Two-sided bounds on the two lowest levels of hydrogen from detuned Slater functions

Problem

An electron of mass mₑ moves in the field of a fixed point proton. Without spin and relativistic terms, and with the zero of energy at the ionisation threshold, the Hamiltonian is

H = −ħ²∇²/(2mₑ) − e²/(4πε₀r).   (1)

It is self-adjoint on the square-integrable functions whose Laplacian is square-integrable. The units of length and energy are

a₀ = 4πε₀ħ²/(mₑe²) = 0.052918 nm,
Eₕ = ħ²/(mₑa₀²) = e²/(4πε₀a₀) = 27.211 eV.

The spectrum of H consists of the Coulomb levels Eₙ = −Eₕ/(2n²), n = 1, 2, …, and the continuum [0, ∞). Two trial functions are given:

ψ₁ = [ζ³/(πa₀³)]^(1/2) exp(−ζr/a₀),
ψ₂ = [ζ³/(8πa₀³)]^(1/2) [1 − ζr/(2a₀)] exp[−ζr/(2a₀)].   (2)

For ζ = 1 they are the 1s and 2s eigenfunctions. Here the dimensionless exponent is detuned to ζ = 0.9, and the detuning is written δ = ζ − 1. For a normalised function ψ in the domain of H, define the mean energy ρ and the energy spread s ≥ 0 by

ρ = ⟨ψ|Hψ⟩,   s² = ⟨H²⟩ − ρ² = ‖(H − ρ)ψ‖²,   (3)

where ⟨H²⟩ means ‖Hψ‖².

(a) For any self-adjoint H, show that some point of the spectrum lies within s of ρ (Weinstein's bound). Derive lower and upper bounds on an eigenvalue E that is the single spectral point in an interval (a, b) containing ρ (the Temple–Kato bounds).

(b) Find ρ and s for ψ₁ and ψ₂, and give the two Weinstein intervals.

(c) Enclose E₂ and E₁ without using their known values. Take from the Coulomb spectrum just one fact: below B = −Eₕ/18 = -1.512 eV there are at most two spectral points, a degenerate level being counted once.

(d) Now use the known levels. With b = E₂, find how the ground-state bounds depend on ζ, and for which ζ Temple's bound lies above the lower end of the Weinstein interval. Tabulate the bounds for ζ = 0.6, 0.9, 0.99, 1.1 and 1.4.

(e) Show that Temple's bound cannot be raised on the basis of ρ, s and b alone, and account for its distance from E₁ in the present case.

Solution

(a) The bounds

By the spectral theorem, a normalised ψ in the domain of H defines a probability measure μ, carried by the spectrum of H, such that

∫dμ(λ) = 1,   ∫λ dμ(λ) = ρ,   ∫λ² dμ(λ) = ‖Hψ‖² = ρ² + s².

For any two real energies u and v, multiplying out the integrand gives

∫(λ − u)(λ − v) dμ(λ) = s² + (ρ − u)(ρ − v).   (4)

Each bound follows from a choice of u and v in this identity.

First put u = v = ρ, and let d be the distance from ρ to the spectrum. Since (λ − ρ)² ≥ d² at every spectral point, (4) gives s² ≥ d². The spectrum is a closed set, so the distance d is attained at some spectral point λ₀, and

ρ − s ≤ λ₀ ≤ ρ + s.   (5)

This is Weinstein's bound. It needs no information about the spectrum, and it does not say which spectral point λ₀ is.

Next let u < v, and suppose that the open interval (u, v) is free of spectrum. The product (λ − u)(λ − v) is negative inside this interval and nowhere else, so the left side of (4) is non-negative. Hence

(ρ − u)(v − ρ) ≤ s²   if (u, v) contains no spectral point.   (6)

Read in the opposite direction, (6) is an existence test. An interval (a, b) with a < ρ < b must contain a spectral point if

s² < (ρ − a)(b − ρ).   (7)

Suppose now that a < ρ < b and that (a, b) contains one spectral point E and no other. An isolated spectral point is an eigenvalue, and its multiplicity plays no part in what follows. Both (E, b) and (a, E) are free of spectrum, so (6) applies to each:

(ρ − E)(b − ρ) ≤ s²,   (ρ − a)(E − ρ) ≤ s².

Dividing by the positive energies b − ρ and ρ − a gives the Temple–Kato bounds,

ρ − s²/(b − ρ) ≤ E ≤ ρ + s²/(ρ − a).   (8)

The upper end b of the isolating interval controls the lower bound, and the lower end a controls the upper bound. Each bound tightens as its end of the interval moves away from ρ. No orthogonality of ψ to lower eigenfunctions has been used.

If E is the lowest spectral point E₁ and the next one is E₂, then a may be sent to −∞ and b may be any energy with ρ < b ≤ E₂. In this limit (8) becomes

ρ − s²/(b − ρ) ≤ E₁ ≤ ρ.   (9)

The left inequality is Temple's bound and the right one is the Rayleigh–Ritz bound. The condition b ≤ E₂ means that a lower bound on E₂ can serve as b, provided that it exceeds ρ.

(b) Mean energies and spreads

Introduce the dimensionless radius y = ζr/a₀. On spherically symmetric functions, (1) takes the form

H = Eₕ[−(ζ²/2)(d²/dy² + (2/y) d/dy) − ζ/y].

The trial functions are proportional to f₁ = exp(−y) and f₂ = (1 − y/2) exp(−y/2). Differentiation gives

fₙ″ + (2/y)fₙ′ = (1/n² − 2/y)fₙ,   n = 1, 2,

and therefore

Hψₙ = Eₕ[−ζ²/(2n²) + ζδ/y]ψₙ.   (10)

Both functions are continuous with bounded gradients, so their Laplacians contain no delta function at the origin. The remaining singularity 1/y is square-integrable with the volume element 4πr² dr. Thus ψ₁ and ψ₂ lie in the domain of H, and part (a) applies to them.

The radial probabilities 4πr²|ψₙ|² dr = Pₙ(y) dy are

P₁ = 4y² exp(−2y),   P₂ = (y²/2)(1 − y + y²/4) exp(−y).

With ∫₀^∞ yᵏ exp(−py) dy = k!/pᵏ⁺¹ for p > 0, the averages over P₁ are

⟨1⟩ = 1,   ⟨1/y⟩ = 1,   ⟨1/y²⟩ = 2,

and those over P₂ are

⟨1⟩ = (2 − 6 + 6)/2 = 1,
⟨1/y⟩ = (1 − 2 + 3/2)/2 = 1/4,
⟨1/y²⟩ = (1 − 1 + 1/2)/2 = 1/4.

Both functions are therefore normalised, and ⟨1/y⟩ = 1/n² for each. Averaging the bracket in (10) gives

ρₙ = Eₕ(ζ² − 2ζ)/(2n²) = −Eₕ(1 − δ²)/(2n²).   (11)

The constant term of the bracket cancels in (H − ρₙ)ψₙ, which leaves sₙ² = Eₕ²ζ²δ²(⟨1/y²⟩ − ⟨1/y⟩²). The variance of 1/y is 1 for ψ₁ and 3/16 for ψ₂, so

s₁ = Eₕζ|δ|,   s₂ = (√3/4)Eₕζ|δ|.   (12)

At ζ = 0.9 these formulas give

ρ₁ = -13.470 eV,   s₁ = 2.449 eV,   s₁² = 5.998 eV²,
ρ₂ = -3.367 eV,   s₂ = 1.060 eV,   s₂² = 1.125 eV².

By (5), each of the intervals

[-15.919 eV, -11.021 eV]   and   [-4.428 eV, -2.307 eV]

contains a point of the spectrum.

(c) Enclosing the two levels

The bounds are obtained in a chain: an upper bound on E₁ supplies the end a for the second level, and the resulting lower bound on E₂ supplies the end b for the first.

Because ρ₁ is the mean of a probability measure on the spectrum, there is a spectral point at or below ρ₁. Since ρ₁ < B and at most two spectral points lie below B, a lowest point E₁ exists, and E₁ ≤ ρ₁. The interval (ρ₁, B) can then contain at most one spectral point.

Apply the test (7) to ψ₂ with a = ρ₁ and b = B. The distances from ρ₂ to the two ends are

ρ₂ − a = 10.102 eV,   B − ρ₂ = 1.856 eV.

Both are positive, and their product, 18.75 eV², exceeds s₂² = 1.125 eV². The interval therefore contains one spectral point, which is the second level E₂. The two corrections in (8) are

s₂²/(B − ρ₂) = (1.125 eV²)/(1.856 eV) = 0.606 eV,
s₂²/(ρ₂ − a) = (1.125 eV²)/(10.102 eV) = 0.111 eV.

Subtracting the first from ρ₂ and adding the second to ρ₂ gives

-3.973 eV ≤ E₂ ≤ -3.256 eV.   (13)

The lower bound in (13) lies above ρ₁ and does not exceed E₂, so it is an admissible b in (9). With this choice b − ρ₁ = 9.4962 eV, and

s₁²/(b − ρ₁) = (5.998 eV²)/(9.4962 eV) = 0.632 eV.

The ground level is thus enclosed by

-14.101 eV ≤ E₁ ≤ -13.470 eV.   (14)

The same information identifies the points in the Weinstein intervals. The interval of ψ₁ lies wholly below the lower bound on E₂, so its spectral point is E₁. The interval of ψ₂ lies inside (ρ₁, B), so its spectral point is E₂. Their widths are 4.898 eV and 2.121 eV, whereas (14) and (13) have widths of 0.632 eV and 0.717 eV. Both pairs of intervals use the same moments, and the narrowing comes from the count of levels below B.

The Coulomb formula gives E₁ = -13.606 eV and E₂ = -3.401 eV, which lie inside (14) and (13) respectively.

(d) Dependence on the exponent

The largest admissible b in (9) is E₂ = −Eₕ/8. By (11),

b − ρ₁ = Eₕ(3/8 − δ²/2),

so the condition ρ₁ < b holds for |δ| < √3/2. In this range Temple's lower bound, denoted L, is

L = Eₕ[−1/2 + δ²/2 − ζ²δ²/(3/8 − δ²/2)].   (15)

At ζ = 0.9 it equals -14.065 eV. Knowing E₂ thus raises the lower bound of (14) by 0.036 eV.

The distances of the three estimates from E₁ = −Eₕ/2 are

ρ₁ − E₁ = Eₕδ²/2,
E₁ − (ρ₁ − s₁) = Eₕ(ζ|δ| − δ²/2),
E₁ − L = Eₕδ²[ζ²/(3/8 − δ²/2) − 1/2].   (16)

As δ → 0, the Weinstein distance is of first order, with leading term Eₕ|δ|. The Rayleigh–Ritz and Temple distances are of second order, and the leading term of the latter is (8/3 − 1/2)Eₕδ² = (13/6)Eₕδ². The ratio (E₁ − L)/(ρ₁ − E₁) therefore tends to 13/3.

For ζ ≠ 1, the inequality L > ρ₁ − s₁ is equivalent to s₁ < b − ρ₁, that is, to

ζ|δ| < 3/8 − δ²/2.

For ζ < 1 this reduces to ζ² > 1/4, and for ζ > 1 it reduces to 12ζ² − 16ζ + 1 < 0. Temple's bound is consequently the higher of the two for

1/2 < ζ < (4 + √13)/6 = 1.268,   ζ ≠ 1.   (17)

At ζ = 1 the spread vanishes and all three estimates equal E₁. The condition s₁ < b − ρ₁ also says that the Weinstein interval ends below E₂. Hence, whenever that interval singles out the ground level by excluding the rest of the spectrum, Temple's bound is at least as high as its lower end.

The exponent ζ is varied in the figure, which compares ρ₁, ρ₁ − s₁ and L, at fixed b = E₂, with the exact level E₁ = -13.606 eV. At ζ = 1 the Rayleigh–Ritz and Temple bounds touch E₁ quadratically, from above and from below, whereas the lower end of the Weinstein interval reaches it in a cusp. The two lower curves cross at ζ = 1/2 and ζ = 1.268, the ends of the range (17), and outside this range Temple's bound is the lower of the two.

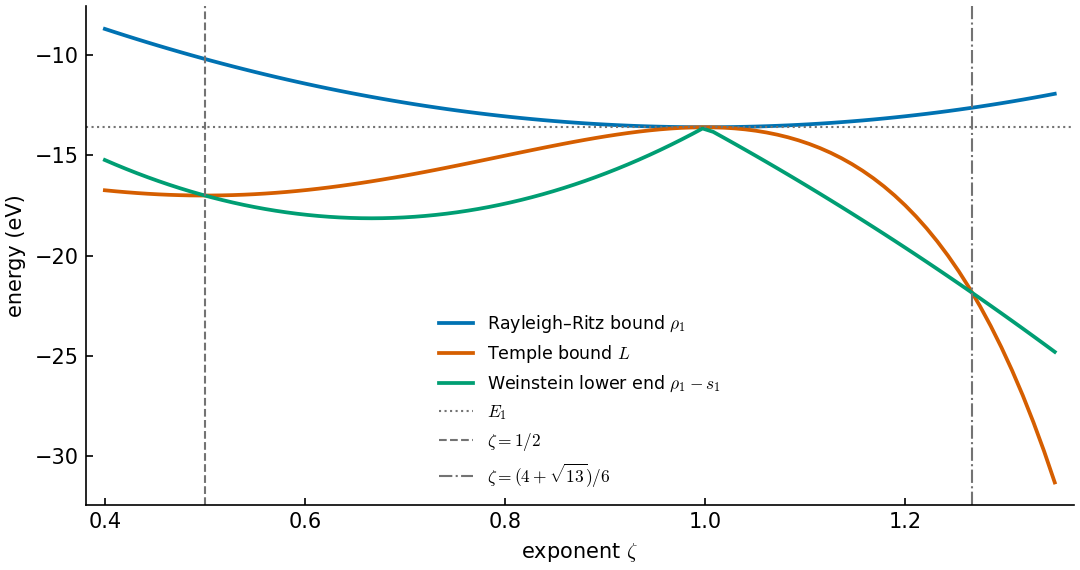

Equations (11), (12) and (15) give the following values.

ζ        ρ₁ (eV)        ρ₁ − s₁ (eV)        L (eV)
0.6      -11.429        -17.960        -16.742
0.9      -13.470        -15.919        -14.065
0.99     -13.604        -13.874        -13.611
1.1      -13.470        -16.463        -14.360
1.4      -11.429        -26.667        -40.356

The last row lies outside the range (17). There the Weinstein interval extends up to 3.810 eV and contains every bound level, so (5) by itself does not make ρ₁ − s₁ a lower bound on E₁. Temple's value is lower, but it is a proven bound on E₁, because ρ₁ < E₂ still holds.

(e) Sharpness of Temple's bound

Let s > 0 and g = b − ρ > 0. Consider an operator with the two eigenvalues ρ − s²/g and b, and a state that has the weights g²/(g² + s²) and s²/(g² + s²) on them. The mean of λ − ρ in this state is

[−(s²/g)g² + gs²]/(g² + s²) = 0,

and the mean of (λ − ρ)² is

[(s⁴/g²)g² + g²s²]/(g² + s²) = s².

This operator and state have the prescribed ρ, s and b, and the lowest eigenvalue equals Temple's bound. No higher lower bound can therefore follow from these three data.

For hydrogen, put u = E₁ and v = b in (4) and divide by b − ρ₁:

E₁ − L = [∫(λ − E₁)(λ − b) dμ(λ)]/(b − ρ₁).   (18)

With b = E₂, the integrand vanishes on the first two levels. The distance of L from E₁ is thus due to the part of ψ₁ that lies above E₂ in the spectrum. To locate this part for ζ ≠ 1, define a mean energy Λ with the non-negative weight (λ − E₁) dμ, which gives the ground state no weight. Equation (4) with u = E₁ and v = 0, together with (12) and (16), yields

Λ = [∫λ(λ − E₁) dμ]/[∫(λ − E₁) dμ] = ρ₁ + s₁²/(ρ₁ − E₁) = ρ₁ + 2ζ²Eₕ.

The integral in (18) equals (Λ − b)(ρ₁ − E₁), so that

(E₁ − L)/(ρ₁ − E₁) = (Λ − b)/(b − ρ₁).   (19)

Temple's bound would coincide with E₁ if Λ were equal to b. At ζ = 0.9, however, Λ = 30.61 eV. This energy is positive while every bound level is negative, so the detuned Slater function has a component in the continuum. The ratio (19) is 3.38: the Rayleigh–Ritz bound lies 0.136 eV above the ground level, and Temple's bound lies 0.460 eV below it.